# Availability of a closed system

## Statement

A closed body of fixed composition sits in surroundings so large that their temperature $T_0$ and pressure $P_0$ stay constant. Its availability is

$$A = U + P_0V - T_0S .$$

**Conventions.** $W$ is the work done by the body together with any auxiliary devices, which end in their initial states. The part $P_0\Delta V$ pushes back the surroundings, and the rest, $W_u = W - P_0\Delta V$, is the useful work. Heat is exchanged with the surroundings alone. The dead state is the equilibrium state of the body at $T_0$ and $P_0$; its volume is $V_0$, and its other properties carry the index 0. The availability measured from it is $\Phi = A - A_0$.

**Premises.** The end states are uniform single-phase equilibrium states under hydrostatic pressure, described by $U(S,V)$, with equal kinetic and external potential energies. The function $U$ is three times continuously differentiable. The heat capacity $C_V$ and the compressibility $\kappa_T=-(\partial V/\partial P)_T/V$ are positive and finite. The region of states considered is convex in the $(S,V)$ plane. With each state $(T,V)$ it also contains the isochore from $T$ to $T_0$ and the isotherm $T_0$ from $V$ to $V_0$.

**Results.**

1. For any process between two such states, $W_u \le -\Delta A$, with equality for a reversible process.
2. $\Phi\ge 0$, and $\Phi=0$ in the dead state alone.
3. Near the dead state, up to terms of third order in the deviations,

$$\Phi = \frac{C_V}{2T_0}(T-T_0)^2 + \frac{(V-V_0)^2}{2V_0\kappa_T},$$

with $C_V$ and $\kappa_T$ taken at the dead state.

## First derivation: entropy balance and convexity

**The bound.** Let $Q$ be the heat received from the surroundings. The first law gives $\Delta U = Q - W_u - P_0\Delta V$. The entropy of the surroundings changes by $-Q/T_0$, so the entropy produced is

$$S_{\rm gen} = \Delta S - \frac{Q}{T_0} \ge 0 .$$

Eliminating $Q$ gives

$$W_u = -\Delta U - P_0\Delta V + T_0\Delta S - T_0S_{\rm gen} = -\Delta A - T_0S_{\rm gen}.$$

This is result 1, since $S_{\rm gen}=0$ for a reversible process.

**The sign.** From $dU = T\,dS - P\,dV$, the first derivatives of $U(S,V)$ are $T$ and $-P$. Hence

$$\Phi = U(S,V) - \left[U_0 + T_0(S-S_0) - P_0(V-V_0)\right],$$

which is the height of the energy surface above its tangent plane at the dead state. The matrix of second derivatives of $U$ has the diagonal element $U_{SS}=T/C_V>0$. Its determinant is a product of Jacobians:

$$\frac{\partial(T,-P)}{\partial(S,V)} = \frac{\partial(T,-P)}{\partial(T,V)}\,\frac{\partial(T,V)}{\partial(S,V)} = \frac{1}{V\kappa_T}\,\frac{T}{C_V} > 0 .$$

The matrix is therefore positive definite, and $U$ is strictly convex on the region. A strictly convex surface lies above its tangent plane except at the point of contact, which is result 2.

**The quadratic form.** Write $\delta X = X-X_0$. The constant and linear terms of $\Phi$ cancel, so to second order

$$\Phi = \tfrac12\left(U_{SS}\,\delta S^2 + 2U_{SV}\,\delta S\,\delta V + U_{VV}\,\delta V^2\right).$$

To first order, $\delta T = U_{SS}\delta S+U_{SV}\delta V$ and $-\delta P = U_{SV}\delta S+U_{VV}\delta V$. Therefore

$$\Phi = \tfrac12\left(\delta T\,\delta S - \delta P\,\delta V\right).$$

Let $b=(\partial P/\partial T)_V$, which equals $(\partial S/\partial V)_T$ by a Maxwell relation. Then, to first order,

$$\delta S = \frac{C_V}{T_0}\delta T + b\,\delta V,\qquad \delta P = b\,\delta T - \frac{\delta V}{V_0\kappa_T}.$$

On insertion, the two terms in $b\,\delta T\,\delta V$ cancel, and result 3 remains.

## Second derivation: a reversible engine and a piston

**Work of one step.** Take the body through a small reversible step. It gives the heat $-T\,dS$ to a Carnot engine working between $T$ and $T_0$. The engine rejects $-T_0\,dS$ to the surroundings and delivers the difference, $-(T-T_0)\,dS$. These signed expressions also cover $T<T_0$ and heat flowing into the body. A piston delivers the useful work $(P-P_0)\,dV$. The sum is

$$dW_{\rm rev} = -(T-T_0)\,dS + (P-P_0)\,dV = -dU-P_0\,dV+T_0\,dS=-dA .$$

**Work on the way to the dead state.** First bring the body to $T_0$ at constant $V$, where $T\,dS=C_V\,dT$. Then bring it to $V_0$ at constant $T_0$, where the engine term vanishes. The work delivered is

$$\Phi = \int_{T_0}^{T} C_V(T',V)\left(1-\frac{T_0}{T'}\right)dT' + \int_{V}^{V_0}\left[P(T_0,V')-P_0\right]dV' .$$

**The sign.** In the first integral the bracket has the sign of $T'-T_0$. With $C_V>0$ the integral is positive for $T\ne T_0$, whether $T$ lies above or below $T_0$. Since $\kappa_T>0$, the pressure on the isotherm falls with volume: it exceeds $P_0$ for $V'<V_0$ and is less than $P_0$ for $V'>V_0$. The second integral is thus positive for $V\neq V_0$. This proves result 2.

**The bound.** Any two states 1 and 2 are joined reversibly through the dead state, with useful work $\Phi_1-\Phi_2$ from 1 to 2. Suppose some other process from 1 to 2 delivered $W_u>\Phi_1-\Phi_2$. Return the body from 2 to 1 along the reversible path, at the cost $\Phi_1-\Phi_2$. The body and all devices are then restored, and the work against $P_0$ cancels over the cycle. A positive net work remains, drawn as heat from surroundings at the single temperature $T_0$. Kelvin's statement of the second law forbids this. Hence $W_u\le\Phi_1-\Phi_2=-\Delta A$. If the process is itself reversible, the same argument applied to its reverse gives equality, which is result 1.

**The quadratic form.** To lowest order, the integrand of the first integral is $C_V(T'-T_0)/T_0$, with $C_V$ at the dead state. That of the second is $-(V'-V_0)/(V_0\kappa_T)$. Integration gives

$$\frac{C_V(T-T_0)^2}{2T_0}\quad\text{and}\quad\frac{(V-V_0)^2}{2V_0\kappa_T},$$

with corrections of third order. This is result 3.

## What each route assumes

Both routes use the first law, constant $T_0$ and $P_0$, fixed composition and the stated smoothness of $U$.

| | First route | Second route |
|---|---|---|
| Second law | total entropy does not decrease | Kelvin's statement and the Carnot heat ratio |
| Path | end states suffice | a reversible path through the dead state |
| Stability | $C_V>0$ and $\kappa_T>0$ on a region convex in $(S,V)$ | $C_V>0$ on the isochore, $\kappa_T>0$ on the isotherm $T_0$ |
| Quadratic form | expansion of $U(S,V)$ | expansion of two work integrals |

## Application: a compressed model wiring metal

A body of model wiring metal has $V_0=$ 1 cm³ at $T_0=$ 300 K and $P_0=$ 0.1 MPa. Its parameters are assumed constants: $C_V=$ 3 J/K, $\kappa_T=$ 0.01 GPa⁻¹ and $b=$ 5 MPa/K. They correspond to the equation of state

$$P = P_0+b(T-T_0)+\frac1{\kappa_T}\ln\frac{V_0}{V}.$$

The two work integrals then give

$$\Phi=C_V\left(T-T_0-T_0\ln\frac{T}{T_0}\right)+\frac1{\kappa_T}\left(V\ln\frac{V}{V_0}-V+V_0\right).$$

The body is brought to 310 K and 100 MPa. The equation of state gives $(V_0-V)/V_0=$ 4.99 × 10⁻⁴.

| Term | Quadratic form (J) | Model integral (J) |
|---|---|---|
| Thermal | 0.500 | 0.489 |
| Mechanical | 0.0124 | 0.0124 |
| Sum | 0.512 | 0.502 |

The quadratic sum exceeds the model integral by 2.2 percent. At the same pressure but at $T_0$, the mechanical term of the quadratic form is 0.0499 J. It is larger than in the heated body because, at fixed pressure, thermal expansion offsets part of the compression. The volume in the quadratic form is therefore the actual volume at $(T,P)$.

The availability $\Phi$ of the body at the fixed volume $V_0=$ 1 cm³ is plotted against its temperature $T$, with $T_0=$ 300 K and $C_V=$ 3 J/K. Both curves touch zero at $T_0$ and rise on either side. The quadratic form is symmetric about $T_0$, whereas the model integral lies above it for a colder body and below it for a hotter one.

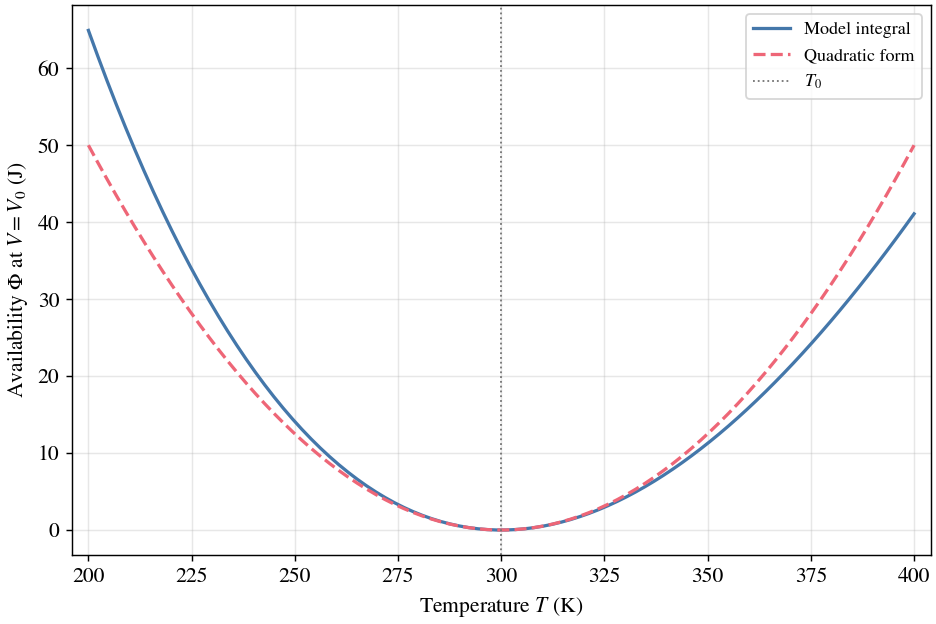

If the heated body instead cools to $T_0$ at constant volume by direct heat flow to the surroundings, it delivers no useful work in that step. The body loses the entropy $C_V\ln(T/T_0)$ and the surroundings gain $C_V(T-T_0)/T_0$. The product $T_0S_{\rm gen}$ equals the thermal term, 0.489 J, and at most the mechanical term, 0.0124 J, can still be obtained as useful work.